Charge-control law and drain current of a cylindrical gate-all-around transistor

1. Device, conventions and result

The transistor is an undoped semiconductor wire of radius R and permittivity ε. It is covered by an oxide shell of thickness tox and permittivity εox and surrounded by a metal gate. Both permittivities include the factor ε₀. The coordinate r is the distance from the axis, and z runs from the source at z = 0 to the drain at z = L. The carriers are electrons, with density n and mobility μ. The elementary charge q is positive, k is Boltzmann's constant, and φt = kT/q is the thermal voltage at temperature T.

The gate voltage Vg and the drain voltage Vd are measured from the source. The electrostatic potential ψ is defined so that −qψ is the intrinsic level, and the quasi-Fermi potential V so that −qV is the electron quasi-Fermi level. Both energies are measured from the Fermi level of the source. The work function of the gate exceeds that of the intrinsic semiconductor by qΔφ, so the gate is at the potential ψ = Vg − Δφ.

The model has six premises.

Premise 1. The device has rotational symmetry. The radius, oxide thickness, permittivities, temperature and gate potential do not vary along the channel.

Premise 2. The electrons are the whole space charge. There are no dopants, holes, oxide charges or interface charges.

Premise 3. The electrons form a classical, nondegenerate gas without size quantization. They obey Boltzmann statistics, and their diffusion coefficient is μφt.

Premise 4. The channel is gradual. The term ∂²ψ/∂z² is dropped from Poisson's equation in the wire and in the oxide, and the radial current is set to zero when the distribution of electrons over a cross-section is determined.

Premise 5. Transport is by drift and diffusion with constant mobility. The state is steady, with no generation, recombination or gate current, so the same total current crosses each section.

Premise 6. The contacts fix V = 0 at z = 0 and V = Vd at z = L, and the other premises hold up to both ends.

With the intrinsic density ni, the electron density, Poisson's equation in the wire and the conventional current density are

n = ni exp[(ψ − V)/φt],   (1)

(1/r) ∂/∂r (r ∂ψ/∂r) = qn/ε,   (2)

J = −qμn ∇ψ + qμφt ∇n.   (3)

The drain current Id is positive when it enters the drain and flows toward the source. It is therefore minus the integral of the axial component Jz over the cross-section, whose area element is dA = 2πr dr.

The charge variable Q is the magnitude of the electron charge per unit area of the interface between wire and oxide:

2πR Q = ∫ qn dA.   (4)

Multiply (2) by r and integrate from the axis to the wall. This gives Gauss's law on the semiconductor side of the wall,

ε ∂ψ/∂r = Q at r = R.   (5)

The oxide holds no charge, so Gauss's law there reads ∂ψ/∂r = QR/(εox r). Integrating from R to R + tox gives the voltage across the oxide,

Vg − Δφ − ψ(R) = Q/Cox,   Cox = εox/[R ln(1 + tox/R)].   (6)

Like Q, the capacitance Cox refers to unit area of the inner oxide surface.

The first result to be derived is the charge-control law,

Vg − V0 − V = Q/Cox + φt ln[Q(Q + Q0)/Q0²],   (7)

with the constants

Q0 = 4εφt/R,   V0 = Δφ + φt ln[8εφt/(q ni R²)].   (8)

The right side of (7) rises monotonically from −∞ to +∞ as Q goes from zero to infinity, so each value of Vg − V has one positive solution Q. Call the solution Qs for V = 0 and Qd for V = Vd. The second result is the drain current,

Id = (2πRμ/L) [ (Qs² − Qd²)/(2Cox) + 2φt(Qs − Qd) − φt Q0 ln((Qs + Q0)/(Qd + Q0)) ].   (9)

2. First derivation: solve for the potential, then integrate over V

This route finds the potential at each point of a cross-section, reads the charge and the wall potential from it, and integrates the charge over the quasi-Fermi potential.

Step 1. Reduce the problem to one equation in r.

Differentiating (1) gives φt ∇n = n(∇ψ − ∇V). Inserted in (3), this combines drift and diffusion into one term, J = −qμn ∇V. The radial current is zero by premise 4, so V is constant over a cross-section and depends on z alone.

At fixed z, define u = (ψ − V)/φt and δ = q ni/(εφt), and let a prime denote a derivative with respect to r. Equations (1) and (2) become

u″ + u′/r = δ exp(u).   (10)

The solution must be bounded in the wire, and symmetry requires u′ = 0 on the axis.

Step 2. Remove the exponential.

Put u = −2 ln w, so that exp(u) = 1/w². The derivatives are u′ = −2w′/w and u″ = −2w″/w + 2w′²/w². Substituting these in (10) and multiplying by w²/2 leaves

w′² − w w″ − w w′/r = δ/2.   (11)

Try w = A − Br², with positive constants A and B. This function has zero slope on the axis. The three terms on the left of (11) are 4B²r², 2B(A − Br²) and 2B(A − Br²). The parts in r² cancel and the sum is 4AB, so the trial function is a solution when AB = δ/8.

One constant remains free. Choose it as β = BR²/A, which makes A² = δR²/(8β). Going back from w to ψ gives

ψ(r) = V + φt ln[8β/(δR²)] − 2φt ln(1 − βr²/R²).   (12)

The corresponding density is n(r) = n(0)/(1 − βr²/R²)², with n(0) = 8β ni/(δR²).

Step 3. Show that no solution has been missed.

Integrating (10) twice outward from the axis gives

u(r) = u(0) + δ ∫₀ʳ s ln(r/s) exp[u(s)] ds.

The kernel s ln(r/s) is bounded in the wire, and the exponential has a bounded slope over any bounded range of u. By Grönwall's inequality, two bounded solutions with the same u(0) then coincide. The family (12) takes each real value of u(0) once as β runs over the positive numbers, so it contains all the bounded solutions. For β ≥ 1 the density diverges at or inside the wall. The admissible range is therefore 0 < β < 1.

Step 4. Replace β by the charge.

The slope of (12) at the wall is 4φt β/[R(1 − β)]. Gauss's law (5) turns it into

Q = Q0 β/(1 − β),   (13)

where Q0 = 4εφt/R, as in (8). Solving for β gives β = Q/(Q + Q0) and 1 − β = Q0/(Q + Q0). The ratio of the density at the wall to that on the axis is then

n(R)/n(0) = (1 + Q/Q0)².

Thus Q0 is the charge scale that separates two distributions. For Q ≪ Q0 the electrons fill the wire uniformly, and for Q ≫ Q0 they are concentrated toward the wall.

At r = R the potential (12) contains the combination β/(1 − β)², which equals Q(Q + Q0)/Q0². Hence

ψ(R) = V + φt ln[8/(δR²)] + φt ln[Q(Q + Q0)/Q0²].   (14)

Insert (14) in the oxide relation (6). The constant terms add up to Δφ + φt ln[8/(δR²)], which is V0 because 8/(δR²) = 8εφt/(q ni R²). What remains is the charge-control law (7).

Step 5. Integrate along the channel.

The axial current density is Jz = −qμn dV/dz. Neither μ nor dV/dz depends on r, so both come out of the integral over the cross-section, and (4) gives

Id = 2πRμ Q dV/dz.   (15)

The current is the same at each z. Integrating from source to drain therefore gives Id L = 2πRμ ∫ Q dV, with V running from 0 to Vd.

The law (7) gives V explicitly as a function of Q, so Q serves as the variable of integration. At fixed gate voltage,

−dV/dQ = 1/Cox + φt/Q + φt/(Q + Q0).   (16)

Multiply by Q and use Q/(Q + Q0) = 1 − Q0/(Q + Q0). The minus sign is absorbed by reversing the limits, so that Q runs from Qd to Qs:

Id = (2πRμ/L) ∫ [Q/Cox + 2φt − φt Q0/(Q + Q0)] dQ.   (17)

The three terms integrate to (Qs² − Qd²)/(2Cox), to 2φt(Qs − Qd) and to −φt Q0 ln[(Qs + Q0)/(Qd + Q0)]. Their sum gives the current (9).

3. Second derivation: force balance and field energy

This route starts again from (1) to (6) and does not find the potential profile. A weighted integral of the radial force balance gives the density at the wall. The current follows from the way the field energy changes along the channel.

Step 1. Write the radial force balance.

Let λ(r) be the magnitude of the electron charge per unit length inside the radius r. It vanishes on the axis, and at the wall it takes the value Λ = 2πRQ. Its definition and Gauss's law for a cylinder of radius r give

∂λ/∂r = 2πr qn,   ∂ψ/∂r = λ/(2πεr).   (18)

Setting the radial component of (3) to zero gives

kT ∂n/∂r = qn ∂ψ/∂r.   (19)

The left side is the gradient of the gas pressure nkT. The right side is the outward electric force on the electrons in unit volume. Equation (19) says that the two balance at each radius.

Step 2. Integrate the balance with the weight r².

Multiply (19) by r². On the right, use the second relation of (18) for the field and then the first for the product r qn:

kT r² ∂n/∂r = r qn λ/(2πε) = [λ/(4π²ε)] ∂λ/∂r.

The right side is now the derivative of λ²/(8π²ε). Integrate from the axis to the radius r, treating the left side by parts:

kT r² n − 2kT ∫₀ʳ s n(s) ds = λ²/(8π²ε).

There is no contribution from the lower limit, because n is bounded and λ vanishes there. The remaining integral is λ/(2πq), by the definition of λ. Therefore

kT r² n = φt λ/π + λ²/(8π²ε) = (φt λ/π)(1 + λ/λ0),   (20)

where λ0 = 8πεφt. This is a virial relation: it gives the density at any radius from the charge enclosed by that radius.

Step 3. Evaluate the relation at the wall.

Put r = R and λ = 2πRQ in (20), and divide by R². Since λ0 = 2πR Q0, with Q0 as in (8), the result is

kT n(R) = 2φt Q/R + Q²/(2ε) = Q(Q + Q0)/(2ε).   (21)

The pressure at the wall has two parts. The mean density in the wire is 2Q/(qR), so the first part is the pressure that the same electrons would exert if spread uniformly. The field at the wall has the magnitude Q/ε, so the second part is the electrostatic stress, ε/2 times the square of that field. The two parts are equal at Q = Q0.

Now apply (1) at the wall, in the form ψ(R) = V + φt ln[n(R)/ni], and take n(R) from (21):

ψ(R) = V + φt ln[Q0²/(2εkT ni)] + φt ln[Q(Q + Q0)/Q0²].

With Q0 = 4εφt/R and kT = qφt, the argument of the first logarithm is 8εφt/(q ni R²). Inserting this ψ(R) in the oxide relation (6) gives the charge-control law (7), with the V0 of (8).

Step 4. Keep drift and diffusion separate.

Integrate the axial component of (3) over the cross-section. With the sign convention for Id,

Id = μ ∫ qn (∂ψ/∂z) dA − μφt dΛ/dz.   (22)

The second term is the diffusion current, and it is already a derivative with respect to z. The first term is the drift current, in which the axial field varies with r. To bring it into the same form, introduce the energy per unit length stored in the radial field,

U = ½ ∫ ε(r) (∂ψ/∂r)² dA.   (23)

This integral extends from the axis to the gate, with ε(r) equal to ε in the wire and to εox in the oxide. Differentiate it with respect to z and integrate by parts in r:

dU/dz = ∫ ε(r) (∂ψ/∂r)(∂²ψ/∂r∂z) 2πr dr
      = [2πr ε(r) (∂ψ/∂r)(∂ψ/∂z)] − ∫ (∂ψ/∂z) ∂/∂r [2πr ε(r) ∂ψ/∂r] dr.

The first bracket is evaluated at the boundaries. It vanishes on the axis, where r = 0. It vanishes at the gate, where the potential does not depend on z. The contributions from the two sides of the interface cancel, because ψ and ε(r) ∂ψ/∂r are continuous there. In the remaining integral, the derivative of the bracket is 2πr qn in the wire, by (2), and zero in the oxide. Hence

dU/dz = −∫ qn (∂ψ/∂z) dA.   (24)

The drift current is thus −μ dU/dz, and (22) becomes

Id = −μ d/dz (U + φt Λ).   (25)

The quantity in parentheses is the field energy per unit length plus kT for each electron in that length.

Step 5. Find the field energy.

In the oxide the field has the magnitude QR/(εox r). Its share of (23) is

Uox = (πR²Q²/εox) ln(1 + tox/R) = 2πR Q²/(2Cox).   (26)

In the wire, the field from (18) gives

Uwire = [1/(4πε)] ∫₀ᴿ λ² dr/r.

This integral can be done without knowing λ as a function of r. Combining the first relation of (18) with (20) gives

r ∂λ/∂r = 2πq r² n = 2λ(1 + λ/λ0).   (27)

Because n is positive, λ rises monotonically with r and can replace it as the variable of integration. By (27), dr/r = λ0 dλ/[2λ(λ + λ0)]. The prefactor becomes λ0/(8πε) = φt, and with λ running from 0 to Λ,

Uwire = φt ∫ λ dλ/(λ + λ0) = 2πR φt [Q − Q0 ln(1 + Q/Q0)].   (28)

Step 6. Add the parts and integrate.

The sum of (26), (28) and φt Λ = 2πR φt Q is 2πR G(Q), where

G(Q) = Q²/(2Cox) + φt [2Q − Q0 ln(1 + Q/Q0)].   (29)

Equation (25) now reads Id = −2πRμ dG/dz. The current is the same at each z, so G varies linearly from source to drain, and

Id = (2πRμ/L) [G(Qs) − G(Qd)].   (30)

Writing out the difference gives (9).

This route also identifies the terms of (9). The quadratic term is drift associated with the field energy in the oxide. One half of the term 2φt(Qs − Qd) is diffusion. The other half, together with the logarithm, is drift associated with the field energy inside the wire.

4. What each route assumes

Both routes rest on premises 1 to 6 and share the oxide relation (6). These premises are the range of validity of (7) and (9), and the agreement of the routes checks the mathematics within that range. The routes differ in where they use each premise.

The first route uses Boltzmann statistics at each point of the cross-section. Together with a V that does not depend on r and a space charge made of electrons alone, this makes the right side of (10) a pure exponential. That form is what makes the right side of (11) a constant and lets a quadratic solve it. The route needs a uniqueness argument to show that the trial function covers all bounded solutions. In return it proves that a solution exists and supplies the potential and density at each radius.

For the current, the first route takes μ and dV/dz out of the integral over the cross-section. It then applies (7) at each z with the same Vg, V0, Q0 and Cox, so that V is a function of Q alone. Its current formula is a consequence of its charge-control law.

The second route presupposes a bounded solution that is smooth in r and z within each material, and does not construct it. It uses premise 3 in the form of the pressure nkT at uniform temperature. It uses premise 2 in identifying the charge that creates the field with the charge on which the field acts. Rotational symmetry makes that field proportional to λ/r. These facts turn the weighted force in step 2 into the derivative of λ². The density formula (1) is needed at a single radius, the wall, to attach a voltage to the charge.

For the current, the second route needs a cross-section that does not change with z, an equipotential gate and an uncharged interface, since these give (24). It takes the constant mobility out of the integrals over r and z. It uses neither (7) nor the quasi-Fermi potential to reach (30). The quantities ni and Δφ and the contact condition of premise 6 enter when Qs and Qd are calculated from the terminal voltages.

Because the second route obtains G and the charge-control law separately, the two can be checked against each other. Differentiating (29) and comparing with (16) gives

dG/dQ = Q/Cox + φt + φt Q/(Q + Q0) = −Q dV/dQ.   (31)

The local currents (15) and (25) are therefore equal at each point of the channel.

5. Consequences and a wire of radius 5 nm

The charge depends on the voltages through Vg − V, so (31) gives dG/dVg = Q at fixed V. Applied to (30), this yields the transconductance and the output conductance:

∂Id/∂Vg = (2πRμ/L)(Qs − Qd),   ∂Id/∂Vd = (2πRμ/L) Qd.   (32)

Below threshold, meaning Q ≪ Q0 and Q ≪ Cox φt, the law (7) reduces to Q = Q0 exp[(Vg − V0 − V)/φt]. To first order in Q, the function G equals φt Q, which is the diffusion part. Inserting (8) gives

Id = (πR² μ kT ni/L) exp[(Vg − Δφ)/φt] [1 − exp(−Vd/φt)].   (33)

In this limit the current is proportional to the area of the cross-section and independent of Cox. It rises by one decade for each φt ln 10 of gate voltage.

For a numerical case take a silicon wire with R = 5 nm and L = 200 nm at T = 300 K. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute), and its band gap is Eg = 1.12 eV (compiled value, Wing 2021). The SiO₂ shell is represented by a model oxide with an assumed relative permittivity of 4 and an assumed thickness of 1.5 nm. Also assumed are an intrinsic density of 1.0 × 10¹⁰ cm⁻³, a mobility of 200 cm²/(V s), an offset Δφ = 0 V and an intrinsic level at midgap. Results that depend on these parameters belong to the model.

The thermal voltage is 25.9 mV, so the swing below threshold is 59.5 mV per decade. Equations (6) and (8) give Cox = 0.0270 F/m² and V0 = 0.520 V. The charge scale Q0 corresponds to 1.34 × 10¹² electrons per cm² of interface. Per unit length it is λ0 = 8πεφt, which does not depend on R and amounts to 0.420 electrons per nm.

For each gate voltage in the table, (7) is solved at the source and at the drain with Vd = 0.5 V, and the two charges are inserted in (9). The density ratio refers to the source end. The last column is the distance of the conduction band edge above the Fermi level at the source wall, in units of kT. It is m = [Eg/2 − qψ(R)]/(kT), with ψ(R) from (14).

Vg (V) | Qs/Q0 | n(R)/n(0) | Id (A) | m
0.3 | 2.05 × 10⁻⁴ | 1.00 | 3.56 × 10⁻¹¹ | 10.1
0.4 | 0.00944 | 1.02 | 1.67 × 10⁻⁹ | 6.2
0.5 | 0.206 | 1.46 | 5.06 × 10⁻⁸ | 3.0
0.6 | 0.860 | 3.46 | 3.89 × 10⁻⁷ | 1.1

At Vg = 0.3 V the wire is filled almost uniformly, and the limiting form (33) gives 3.57 × 10⁻¹¹ A, within one part in a thousand of the full result. At Vg = 0.6 V drift carries more than half of the current, when the contributions are averaged along the channel. The oxide energy (26) accounts for 50.8 % of Id, the wire energy (28) for 10.7 % and diffusion for 38.5 %. The transconductance (32) at this bias is 5.79 × 10⁻⁶ A/V.

The margin m expresses the nondegeneracy condition of premise 3 in terms of the bias. A state at the band edge has the Fermi occupancy 1/[1 + exp(m)], and Boltzmann statistics replaces this by exp(−m), which is larger by the factor 1 + exp(−m). At the source wall this factor is 1.05 for Vg = 0.5 V and 1.33 for Vg = 0.6 V. The margin reaches zero when ψ(R) = Eg/(2q), which by (14) and (6) happens at Vg = 0.70 V. The premise of a nondegenerate gas thus confines this model wire to gate voltages below that value.

The drain current (9) of this wire is plotted against the gate voltage at Vd = 0.5 V and T = 300 K, together with its drift and diffusion parts averaged along the channel and the limiting form (33). Well below V0 the current is almost all diffusion and follows (33); it bends away from that exponential as Vg approaches V0, and drift overtakes diffusion between 0.5 V and 0.6 V. The line m = 0 at 0.70 V marks where the band edge at the source wall reaches the Fermi level.

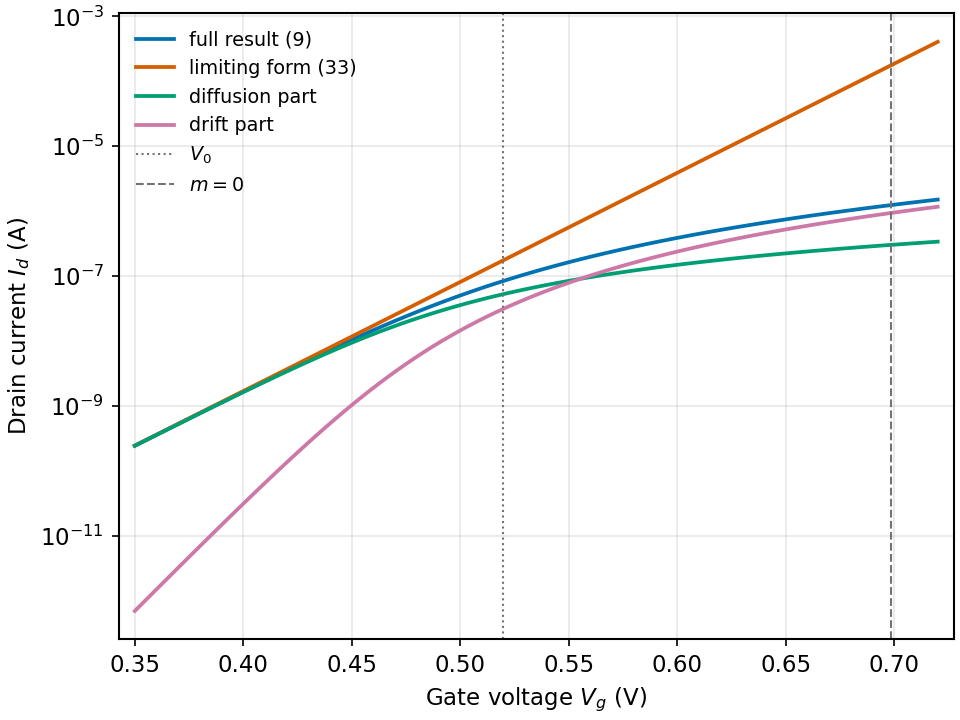

